Levelling of shallow silicon trenches by surface diffusion: scaling and limits

1. The law and its premises

Let a surface have height h(x,t), with x across the trenches. Count the curvature κ as positive on a crest, measure arc length s along the profile, and take the surface energy γ as isotropic. An atom of volume Ω then has the excess chemical potential μ = γΩκ relative to a flat surface.

Mobile atoms of areal density n_s and diffusivity D_s carry the flux J = −(D_s n_s/kT) ∂μ/∂s, for μ small against kT. Conservation of atoms gives the outward normal velocity

v = −Ω ∂J/∂s = B ∂²κ/∂s², with B = D_s γ Ω² n_s/(kT).

For small slopes κ = −∂²h/∂x², so

∂h/∂t = −B ∂⁴h/∂x⁴.

Stop and predict: what does this do to h = a cos(qx), with q = 2π/p?

Four derivatives of the cosine return q⁴ times the cosine. The amplitude therefore decays as exp(−Bq⁴t) = exp(−t/τ), where

τ = p⁴/(16π⁴B).

2. What dimensions alone can say

B has the unit m⁴/s. From p, a, B and t one can form two independent groups: θ = t/τ and the slope measure ε = qa. The remaining fraction of the height is a function of θ and ε.

Stop and predict: does the fourth power need small slopes?

Multiply every length by λ. Then ∂²κ/∂s² falls by λ³, while a velocity is a length over a time, so times grow by λ⁴. This holds for steep profiles too, provided the shape and a/p are kept. Small slopes add one thing: the fraction no longer depends on ε.

3. Numbers for the model

Consider a silicon-like model surface in hydrogen at 1373.15 K, with period p = 1000 nm and shallow V-shaped trenches whose crests stand a = 20 nm above the mean level. The assumed parameters are D_s = 10⁻⁷ cm²/s, γ = 1.2 J/m², Ω = 0.02 nm³ and n_s = 10¹⁵ cm⁻². In this model hydrogen acts through these values and through the exchange rate of section 6.

They give B = 2.53 × 10⁻³⁰ m⁴/s and these levelling times:

p = 500 nm: τ = 15.8 s
p = 1000 nm: τ = 253 s
p = 2000 nm: τ = 4050 s

4. Short and long times

A sinusoid starts to level as 1 − θ + θ²/2. A V-shaped profile has corners, and its Fourier series is

h = (8a/π²) Σ cos(nqx) exp(−n⁴θ)/n², n = 1, 3, 5, …

Stop and predict: does its crest also start to fall linearly in t?

It does not. At early times one corner acts alone, and its length scale is (Bt)^(1/4). With side slope m = 4a/p, the Fourier integral for an isolated corner gives the drop of the crest

δ = (2m/π) ∫₀^∞ [1 − exp(−Bk⁴t)]/k² dk = (2m/π) Γ(3/4) (Bt)^(1/4).

The crest curvature follows from the same transform:

1/R = (2m/π) ∫₀^∞ exp(−Bk⁴t) dk = (2m/π) Γ(5/4) (Bt)^(−1/4).

Doubling the corner radius R thus takes 16 times the time. In units of a, the crest height is

short times: 1 − (4/π²) Γ(3/4) θ^(1/4)
long times: (8/π²) exp(−θ) [1 + exp(−80θ)/9 + …]

The bracket shows the leading correction, from n = 3. Let the crossover be where it equals 0.01. Then θ_c = ln[1/(9 × 0.01)]/80 = 0.0301, or t_c = 7.63 s. At θ_c the full series gives 0.7944, the short-time form 0.7931, and the fundamental alone 0.7865.

The crossover from the isolated corner to the fundamental is shown by plotting the crest height of the V-shaped profile, in units of a, against θ in the small-slope limit, with θ_c marked for a leading correction of 0.01. Well before θ_c the full series follows the short-time form, while the fundamental alone starts too low. Well after θ_c it follows the fundamental, and the short-time form stays too high.

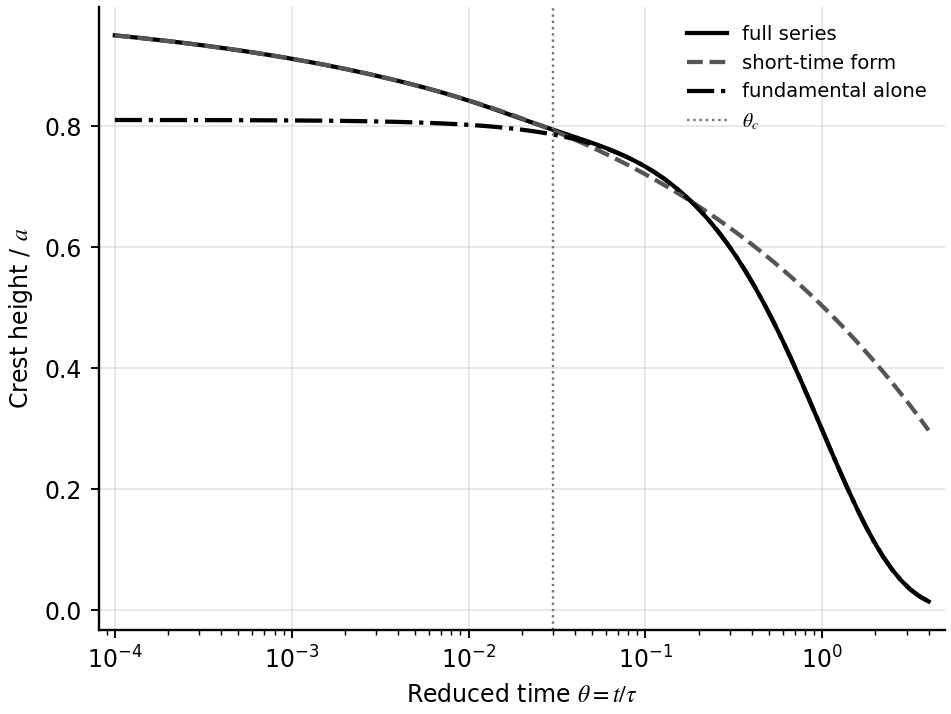

After 2 s, before the crossover, the crest has dropped by 2.96 nm. The isolated-corner formula gives R = 1030 nm, and the full series gives 1020 nm. After 600 s, beyond the crossover, the crest stands 1.52 nm above the mean level.

5. Small and large amplitude

Now start from a pure sinusoid and keep the next order in slope. The full equation is

∂h/∂t = B ∂/∂x[(1 + h′²)^(−1/2) ∂κ/∂x], κ = −h″(1 + h′²)^(−3/2).

Stop and predict: does a finite slope speed up or slow down the decay?

To third order, the quantity in square brackets is −[h‴ − h′²h‴/2 − (3/2)(h′²h″)′]. Insert h = a cos(qx) and keep the part proportional to sin(qx). Each cubic term subtracts (3/8)ε² from the linear term, so

dε/dθ = −ε(1 − 3ε²/4).

The decay slows down. The third harmonic generated on the way is of order ε³ and acts back on the fundamental at order ε⁵, beyond this equation. With initial value ε₀ the solution is

ε² = 1/[3/4 + (1/ε₀² − 3/4) exp(2θ)].

At long times this is the linear decay delayed by Δt = (3/8)ε₀²τ, to leading order. A sinusoid with the amplitude a of section 3 has ε₀ = 0.126, and its delay is 1.50 s.

The slope measure reaches one at a = p/(2π) = 159 nm, which marks the crossover to steep profiles. For a deep trench with sharp edges, take Bt/p⁴ and Bt/a⁴ to zero. Both p and a then drop out, and dimensions again require a rounding length proportional to (Bt)^(1/4), with a factor set by the corner angle.

6. Small and large period

Let the surface also exchange atoms with a vapour in equilibrium with the flat surface, at a rate r per area. To first order in μ/kT the net loss is rμ/kT, which adds (rγΩ²/kT) ∂²h/∂x² to ∂h/∂t. The decay rate becomes

1/τ = (γΩ²q²/kT)(r + D_s n_s q²).

Stop and predict: which parameters set the crossover period?

Equating the two terms gives p* = 2π(D_s n_s/r)^(1/2). Surface energy and atomic volume cancel. The two regimes are

p ≪ p*: 1/τ = Bq⁴[1 + (p/p*)²]
p ≫ p*: 1/τ = (rγΩ²/kT)q²[1 + (p*/p)²]

So τ grows as p⁴ for short periods and as p² for long ones. Raising D_s or n_s moves p* up, and raising r moves it down. With an assumed r = 10¹³ cm⁻² s⁻¹, p* = 1.99 × 10⁵ nm. At the period of section 3 the correction (p/p*)² is 2.53 × 10⁻⁵.

7. Surface energy and sharp curvature

At fixed temperature, γ and Ω² multiply both terms of the rate. Their limit comes from the premise μ ≪ kT. If the mobile density follows n_s exp(μ/kT), its leading correction is the factor 1 + ℓ/R, with ℓ = γΩ/(kT). The crossover is at R = ℓ = 1.27 nm. At the corner after 2 s, ℓ/R = 0.00123.

8. Low and high temperature

Let D_s = D₀ exp(−E/kT), with D₀, E, γ, Ω and n_s constant. Then B ∝ (1/T) exp(−E/kT).

Stop and predict: is the slope of ln B against 1/T exactly −E/k?

The prefactor 1/T changes it. The apparent activation energy is −k d(ln B)/d(1/T) = E − kT. For kT ≪ E the relative correction is −kT/E. For kT ≫ E the expansion is B ∝ (1/T)(1 − E/kT). The crossover, where B has its maximum, is kT = E.

For an assumed E = 2.5 eV the apparent energy at 1373.15 K is 2.38 eV, and B rises by the fraction 0.0147 per kelvin. The formal crossover temperature of this model is 2.90 × 10⁴ K.